\section{The variational principle for the ground state}

\subsection{Premises and definitions}

Let $\mathcal H$ be a complex Hilbert space whose inner product $\langle\phi|\psi\rangle$ is antilinear in its first argument, and write $\|\psi\|^2=\langle\psi|\psi\rangle$. The Hamiltonian $H$ is subject to two premises.
\begin{itemize}
\item[(P1)] $H$ is self-adjoint on a dense domain $D(H)\subset\mathcal H$.
\item[(P2)] Its spectrum $\sigma(H)$ is bounded below, so that $E_0=\inf\sigma(H)$ is finite.
\end{itemize}
The spectrum is a closed set and therefore contains $E_0$. The kernel of $H-E_0$ is called the ground eigenspace. It may have any dimension, and it is $\{0\}$ if $E_0$ is not an eigenvalue.

By (P1) the spectral theorem applies. It assigns to each Borel set $B$ of the real line an orthogonal projector $P(B)$, with $P(\mathbb R)=1$; the projectors of disjoint sets are mutually orthogonal and countably additive, and the family is uniquely determined by $H$. We use three of its properties: $P(B)=0$ if $B$ does not meet the spectrum; $P(B)\neq0$ if $B$ is an open interval containing a point of the spectrum; and $P(\{\lambda\})$ projects onto the kernel of $H-\lambda$. For each vector $\psi$,
\begin{equation}
\nu_\psi(B)=\|P(B)\psi\|^2
\label{eq:measure}
\end{equation}
is then a non-negative measure of total mass $\|\psi\|^2$, carried by $[E_0,\infty)$. The theorem also states that $D(H)$ consists of the vectors for which $\int\lambda^2\,d\nu_\psi$ is finite, and that for these vectors $\langle\psi|H\psi\rangle=\int\lambda\,d\nu_\psi$.

The last integral exists under a weaker condition. We call $\psi$ \emph{admissible} if $\psi\neq0$ and $\int|\lambda|\,d\nu_\psi$ is finite. Since $|\lambda|\le(1+\lambda^2)/2$, every nonzero vector of $D(H)$ is admissible. For admissible $\psi$ we define $\langle\psi|H|\psi\rangle=\int\lambda\,d\nu_\psi$ and introduce the \emph{Rayleigh quotient}
\begin{equation}
E[\psi]=\frac{\langle\psi|H|\psi\rangle}{\langle\psi|\psi\rangle}
=\frac{1}{\|\psi\|^2}\int_{[E_0,\infty)}\lambda\,d\nu_\psi(\lambda).
\label{eq:quotient}
\end{equation}
Multiplying $\psi$ by a nonzero constant leaves $E[\psi]$ unchanged. If $H$ has an orthonormal basis of eigenvectors $u_n$ with eigenvalues $E_n$, the measure consists of point masses $|c_n|^2$ at the $E_n$, where $c_n=\langle u_n|\psi\rangle$, and
\begin{equation}
E[\psi]=\frac{\sum_nE_n|c_n|^2}{\sum_n|c_n|^2}.
\label{eq:discrete}
\end{equation}

\subsection{The upper-bound theorem}

\textbf{Theorem.} Under (P1) and (P2), every admissible $\psi$ satisfies
\begin{equation}
E[\psi]\ge E_0 .
\label{eq:bound}
\end{equation}
Equality holds if and only if $\psi$ lies in the ground eigenspace. The infimum of $E[\psi]$ over the admissible vectors is $E_0$.

\paragraph{The inequality.} The total mass of $\nu_\psi$ is $\|\psi\|^2$, so $E_0=\|\psi\|^{-2}\int E_0\,d\nu_\psi$. Subtracting this from Eq.~\eqref{eq:quotient} gives
\begin{equation}
E[\psi]-E_0=\frac{1}{\|\psi\|^2}\int_{[E_0,\infty)}(\lambda-E_0)\,d\nu_\psi(\lambda).
\label{eq:excess}
\end{equation}
The integrand is non-negative on the range of integration and the measure is non-negative, which proves Eq.~\eqref{eq:bound}.

\paragraph{The case of equality.} If $H\psi=E_0\psi$, then $\langle\psi|H|\psi\rangle=E_0\|\psi\|^2$ and equality holds. For the converse, take any $\delta>0$. Discard from Eq.~\eqref{eq:excess} the non-negative contribution of $[E_0,E_0+\delta)$, and use $\lambda-E_0\ge\delta$ on the remainder:
\begin{equation}
E[\psi]-E_0\ge\delta\,\frac{\nu_\psi\bigl([E_0+\delta,\infty)\bigr)}{\|\psi\|^2}.
\label{eq:tail}
\end{equation}
If $E[\psi]=E_0$, each of the sets $[E_0+1/j,\infty)$ with $j=1,2,\dots$ thus has measure zero. Their union $(E_0,\infty)$ has measure zero by countable additivity. The whole mass then sits at $E_0$, so that $\|P(\{E_0\})\psi\|=\|\psi\|$. An orthogonal projector that preserves the norm of a vector leaves that vector unchanged. Hence $P(\{E_0\})\psi=\psi$, which means that $\psi\in D(H)$ and $H\psi=E_0\psi$. In particular, if $E_0$ is not an eigenvalue, the inequality is strict for every admissible vector.

\paragraph{The infimum.} For $\epsilon>0$ the open interval $B=(E_0-\epsilon,E_0+\epsilon)$ contains the point $E_0$ of the spectrum, so $P(B)\neq0$. Choose a nonzero $\psi$ in the range of $P(B)$. Its measure is carried by the bounded set $B$, so $\psi$ is admissible, and Eq.~\eqref{eq:quotient} gives $E[\psi]\le E_0+\epsilon$. Since $\epsilon$ is arbitrary, no number above $E_0$ is a lower bound of the quotient. This completes the proof.

\medskip
Two consequences follow. First, if $\psi_b$ is a family of admissible vectors labelled by a parameter $b$, Eq.~\eqref{eq:bound} holds for each member, and the lowest upper bound that the family supplies is
\begin{equation}
\inf_b E[\psi_b]\ge E_0 .
\label{eq:family}
\end{equation}

Second, suppose that $E_0$ is an eigenvalue and that the interval $(E_0,E_0+\Delta)$ contains no spectrum, for some $\Delta>0$. Let $w=\|P(\{E_0\})\psi\|^2/\|\psi\|^2$ be the weight of the ground eigenspace in $\psi$. The remaining weight $1-w$ lies in $[E_0+\Delta,\infty)$, and Eq.~\eqref{eq:tail} with $\delta=\Delta$ becomes
\begin{equation}
w\ge1-\frac{E[\psi]-E_0}{\Delta}.
\label{eq:weight}
\end{equation}
In the presence of such a gap, $E[\psi]\to E_0$ therefore forces $w\to1$.

\subsection{The bound within one symmetry species}

We add a third premise.
\begin{itemize}
\item[(P3)] A finite group $G$ of order $|G|$ acts on $\mathcal H$ through a unitary representation $U(g)$, which maps $D(H)$ onto itself and satisfies $U(g)HU(g)^{-1}=H$.
\end{itemize}
For each irreducible representation $\Gamma$, of dimension $d_\Gamma$ and character $\chi_\Gamma$, define
\begin{equation}
\Pi_\Gamma=\frac{d_\Gamma}{|G|}\sum_{g\in G}\chi_\Gamma(g)^*\,U(g).
\label{eq:projector}
\end{equation}
Because $U(g)^\dagger=U(g^{-1})$ and $\chi_\Gamma(g^{-1})=\chi_\Gamma(g)^*$, relabelling $g\to g^{-1}$ shows that $\Pi_\Gamma^\dagger=\Pi_\Gamma$. The orthogonality relations for finite groups give
\begin{equation}
\begin{aligned}
\sum_{s\in G}\chi_\Gamma(s)\,\chi_{\Gamma'}(s^{-1}g)&=\delta_{\Gamma\Gamma'}\frac{|G|}{d_\Gamma}\chi_\Gamma(g),\\
\sum_\Gamma d_\Gamma\,\chi_\Gamma(g)&=|G|\,\delta_{g,e},
\end{aligned}
\label{eq:characters}
\end{equation}
where $e$ is the identity element. Collecting the coefficient of $U(g)$ in $\Pi_\Gamma\Pi_{\Gamma'}$ with the first relation, and in $\sum_\Gamma\Pi_\Gamma$ with the second, we obtain
\begin{equation}
\Pi_\Gamma\Pi_{\Gamma'}=\delta_{\Gamma\Gamma'}\Pi_\Gamma,\qquad\sum_\Gamma\Pi_\Gamma=1 .
\label{eq:resolution}
\end{equation}
The $\Pi_\Gamma$ are thus orthogonal projectors that split $\mathcal H$ into mutually orthogonal sectors $\mathcal H_\Gamma=\Pi_\Gamma\mathcal H$. A vector is said to belong to $\Gamma$ if it lies in $\mathcal H_\Gamma$.

The operators $U(g)P(B)U(g)^{-1}$ are the spectral projectors of $U(g)HU(g)^{-1}$, which is $H$ by (P3). By uniqueness they equal $P(B)$. Hence $P(B)$ commutes with every $U(g)$, and so with $\Pi_\Gamma$, and it maps each sector into itself. On a nonzero sector the restricted projectors form the spectral family of a self-adjoint operator $H_\Gamma$, the restriction of $H$ to $D(H)\cap\mathcal H_\Gamma$. They vanish on sets that do not meet $\sigma(H)$, so $\sigma(H_\Gamma)\subset\sigma(H)$ and
\begin{equation}
E_\Gamma=\inf\sigma(H_\Gamma)\ge E_0 .
\end{equation}
Thus $H_\Gamma$ satisfies (P1) and (P2) on $\mathcal H_\Gamma$. For a vector in this sector the measure \eqref{eq:measure}, and with it the quotient, is the same whether it is formed with $H$ or with $H_\Gamma$. The theorem applied to $H_\Gamma$ now gives
\begin{equation}
E[\psi]\ge E_\Gamma\qquad\text{for admissible }\psi\in\mathcal H_\Gamma ,
\label{eq:sector}
\end{equation}
with equality if and only if $H\psi=E_\Gamma\psi$. When $E_\Gamma$ is an eigenvalue of $H_\Gamma$, it is the lowest level of symmetry $\Gamma$. Equations~\eqref{eq:family} and \eqref{eq:weight} carry over as well, with $E_\Gamma$ in place of $E_0$ and with $\Delta$ the gap of $H_\Gamma$.

For a general admissible vector, the components $P(B)\Pi_\Gamma\psi$ lie in different sectors and are orthogonal. The measure $\nu_\psi$ is therefore the sum of the measures of the $\Pi_\Gamma\psi$, and
\begin{equation}
E[\psi]=\sum_\Gamma\frac{\|\Pi_\Gamma\psi\|^2}{\|\psi\|^2}\,E[\Pi_\Gamma\psi],
\label{eq:mixture}
\end{equation}
where the sum runs over the nonzero components.

\subsection{Illustration: a Lorentzian trial function for the CO stretch}

\paragraph{The model.} We describe the stretching vibration of carbon monoxide by a harmonic oscillator with reduced mass $\mu=m_{\rm C}m_{\rm O}/(m_{\rm C}+m_{\rm O})$ and an assumed force constant $k$. The displacement $x$ of the bond length from equilibrium is taken to range over the whole real line. With $\omega=\sqrt{k/\mu}$, $\ell=\sqrt{\hbar/\mu\omega}$ and $\xi=x/\ell$,
\begin{equation}
H=-\frac{\hbar^2}{2\mu}\frac{d^2}{dx^2}+\frac12kx^2
=\frac{\hbar\omega}{2}\left(-\frac{d^2}{d\xi^2}+\xi^2\right).
\label{eq:oscillator}
\end{equation}
Below, primes denote $d/d\xi$, and integrals and norms are taken over all real $\xi$. The normalized Hermite functions $u_n$, $n=0,1,\dots$, form an orthonormal basis of eigenfunctions, with $E_n=(n+\tfrac12)\hbar\omega$ and parity $(-1)^n$. These real eigenvalues, bounded below, define a self-adjoint $H$ that meets (P1) and (P2). The reflection $(U\psi)(\xi)=\psi(-\xi)$ and the identity form a group that meets (P3). Its projectors are $\Pi_\pm=(1\pm U)/2$, and the lowest even and odd levels are $E_+=E_0=\tfrac12\hbar\omega$ and $E_-=E_1=\tfrac32\hbar\omega$.

\paragraph{The quotient as an integral.} Let $\psi\neq0$ be smooth, with $\psi$, $\psi'$ and $\xi\psi$ square integrable and $\xi|\psi|^2\to0$ at infinity. The raising relation $\xi u_n-u_n'=\sqrt{2(n+1)}\,u_{n+1}$ and an integration by parts give $\langle u_n|\psi'+\xi\psi\rangle=\sqrt{2(n+1)}\,c_{n+1}$. By Parseval's identity, $\|\psi'+\xi\psi\|^2=2\sum_nn|c_n|^2$. This sum is therefore finite, and $\psi$ is admissible. Expanding the same norm, with the cross term $\int\xi\,(|\psi|^2)'\,d\xi=-\|\psi\|^2$, gives
\begin{equation}
2\sum_nn|c_n|^2=\|\psi'\|^2+\|\xi\psi\|^2-\|\psi\|^2 .
\end{equation}
Since $\sum_n|c_n|^2=\|\psi\|^2$, Eq.~\eqref{eq:discrete} becomes
\begin{equation}
E[\psi]=\frac{\hbar\omega}{2}\,\frac{\|\psi'\|^2+\|\xi\psi\|^2}{\|\psi\|^2}.
\label{eq:form}
\end{equation}

\paragraph{The even sector.} Take the Lorentzian $1/(x^2+a^2)$ with $a>0$. Up to a constant factor it is
\begin{equation}
\psi_+(\xi)=\frac{1}{\xi^2+b^2},\qquad b=\frac a\ell .
\end{equation}
It meets the conditions of Eq.~\eqref{eq:form} and is admissible. It does not lie in $D(H)$, because $\psi_+''$ is square integrable whereas $\xi^2\psi_+$ tends to 1; the theorem covers it through the wider definition of admissibility.

The norms reduce to the integrals $I_n=\int(\xi^2+b^2)^{-n}\,d\xi$. The arctangent integral gives $I_1=\pi/b$, and differentiation under the integral sign gives $I_{n+1}=-(2nb)^{-1}\,dI_n/db$. Hence
\begin{equation}
\begin{gathered}
I_2=\frac{\pi}{2b^3},\qquad I_3=\frac{3\pi}{8b^5},\qquad I_4=\frac{5\pi}{16b^7},\\
I_5=\frac{35\pi}{128b^9},\qquad I_6=\frac{63\pi}{256b^{11}}.
\end{gathered}
\end{equation}
Using $\psi_+'=-2\xi/(\xi^2+b^2)^2$ and writing $\xi^2=(\xi^2+b^2)-b^2$ in the numerators, we find
\begin{equation}
\begin{aligned}
\|\psi_+\|^2&=I_2=\frac{\pi}{2b^3},\\
\|\xi\psi_+\|^2&=I_1-b^2I_2=\frac{\pi}{2b},\\
\|\psi_+'\|^2&=4(I_3-b^2I_4)=\frac{\pi}{4b^5}.
\end{aligned}
\end{equation}
Substituting in Eq.~\eqref{eq:form} and completing the square gives
\begin{equation}
\frac{E[\psi_+]}{\hbar\omega}=\frac{1}{4b^2}+\frac{b^2}{2}
=\frac{1}{\sqrt2}+\frac12\left(b-\frac{1}{\sqrt2\,b}\right)^2 .
\label{eq:even}
\end{equation}
The square vanishes at $b_+=2^{-1/4}$, where the quotient takes its minimum $\hbar\omega/\sqrt2$. This exceeds $E_0=\hbar\omega/2$. The inequality is strict, as the theorem requires, because no Lorentzian is a multiple of the ground state $u_0=\pi^{-1/4}e^{-\xi^2/2}$.

\paragraph{The odd sector.} The derivative of the Lorentzian is odd and, up to a constant factor, supplies the trial function
\begin{equation}
\psi_-(\xi)=\frac{\xi}{(\xi^2+b^2)^2},\qquad
\psi_-'=-\frac{3}{(\xi^2+b^2)^2}+\frac{4b^2}{(\xi^2+b^2)^3}.
\end{equation}
It too meets the conditions of Eq.~\eqref{eq:form}, and its norms are
\begin{equation}
\begin{aligned}
\|\psi_-\|^2&=I_3-b^2I_4=\frac{\pi}{16b^5},\\
\|\xi\psi_-\|^2&=I_2-2b^2I_3+b^4I_4=\frac{\pi}{16b^3},\\
\|\psi_-'\|^2&=9I_4-24b^2I_5+16b^4I_6=\frac{3\pi}{16b^7}.
\end{aligned}
\end{equation}
Therefore
\begin{equation}
\frac{E[\psi_-]}{\hbar\omega}=\frac{3}{2b^2}+\frac{b^2}{2}
=\sqrt3+\frac12\left(b-\frac{\sqrt3}{b}\right)^2 .
\label{eq:odd}
\end{equation}
The minimum $\sqrt3\,\hbar\omega$ is reached at $b_-=3^{1/4}$. By Eq.~\eqref{eq:sector} it is an upper bound on the first excited level $E_1=\tfrac32\hbar\omega$.

Minimizing over the width selects the lowest upper bound that each family supplies, as in Eq.~\eqref{eq:family}. The figure shows the quotients \eqref{eq:even} and \eqref{eq:odd} against $b$ in units of $\hbar\omega$, in which they do not depend on $\mu$ or $k$, together with the levels $E_0$ and $E_1$. Each curve rises at small $b$ through the kinetic energy and at large $b$ through the potential energy, and even at its minimum, $b_+=0.841$ or $b_-=1.32$, it stays above the lowest level of its own sector.

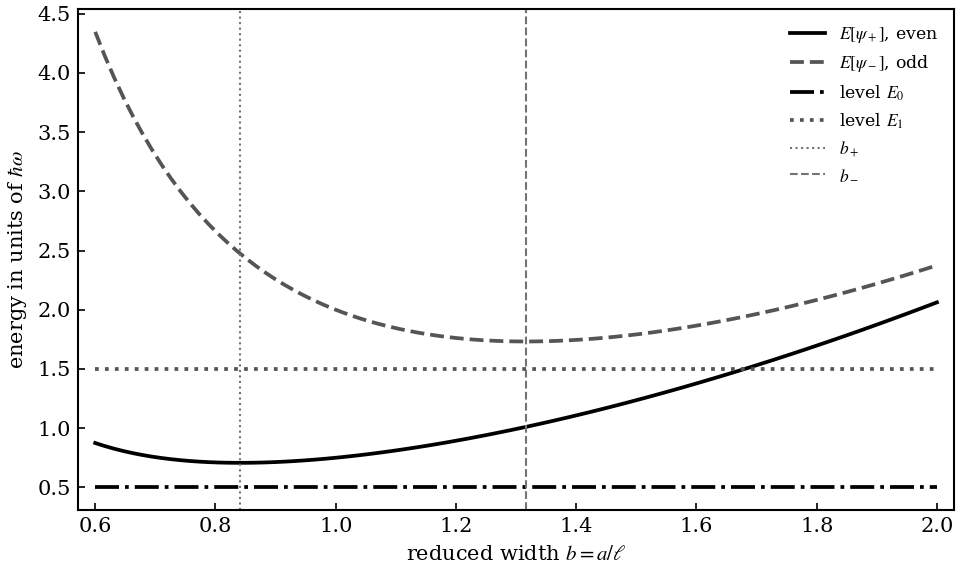

\paragraph{Numerical values.} Take $m_{\rm C}=12$~amu, $m_{\rm O}=16$~amu and the assumed value $k=1900$~N/m, so that the results are those of the model. Then $\mu=6.857$~amu, $\hbar\omega=268.9$~meV and $\ell=0.0476$~\AA. The optimal widths $a=b_\pm\ell$, the minimized quotients, the levels they bound and the relative excess of each bound over its level are as follows.
\begin{center}
\begin{tabular}{lcccc}
\hline
Sector & $a$ (\AA) & Bound (meV) & Level (meV) & Excess (\%)\\
\hline
even & 0.0400 & 190.1 & 134.4 & 41.4\\
odd & 0.0627 & 465.7 & 403.3 & 15.5\\
\hline
\end{tabular}
\end{center}

By Eq.~\eqref{eq:mixture}, the sum of the two optimized functions, each normalized, has a quotient equal to the mean of the two bounds, 327.9~meV. This lies above $E_0$ but below $E_1$, so the condition $\psi\in\mathcal H_\Gamma$ cannot be dropped from Eq.~\eqref{eq:sector}.

Finally, Eq.~\eqref{eq:weight} bounds the weight of the ground state in the optimized Lorentzian. With the gap $\Delta=\hbar\omega$ of the full spectrum it gives $w\ge0.793$. Within the even sector the next level is $E_2$, so $\Delta=2\hbar\omega$ and the bound rises to $w\ge0.896$. Numerical evaluation of the overlap integral gives
\begin{equation}
w=\frac{|\langle u_0|\psi_+\rangle|^2}{\|\psi_+\|^2}
=\frac{2b_+^3}{\pi^{3/2}}\left(\int\frac{e^{-\xi^2/2}}{\xi^2+b_+^2}\,d\xi\right)^2=0.969,
\end{equation}
which satisfies both inequalities.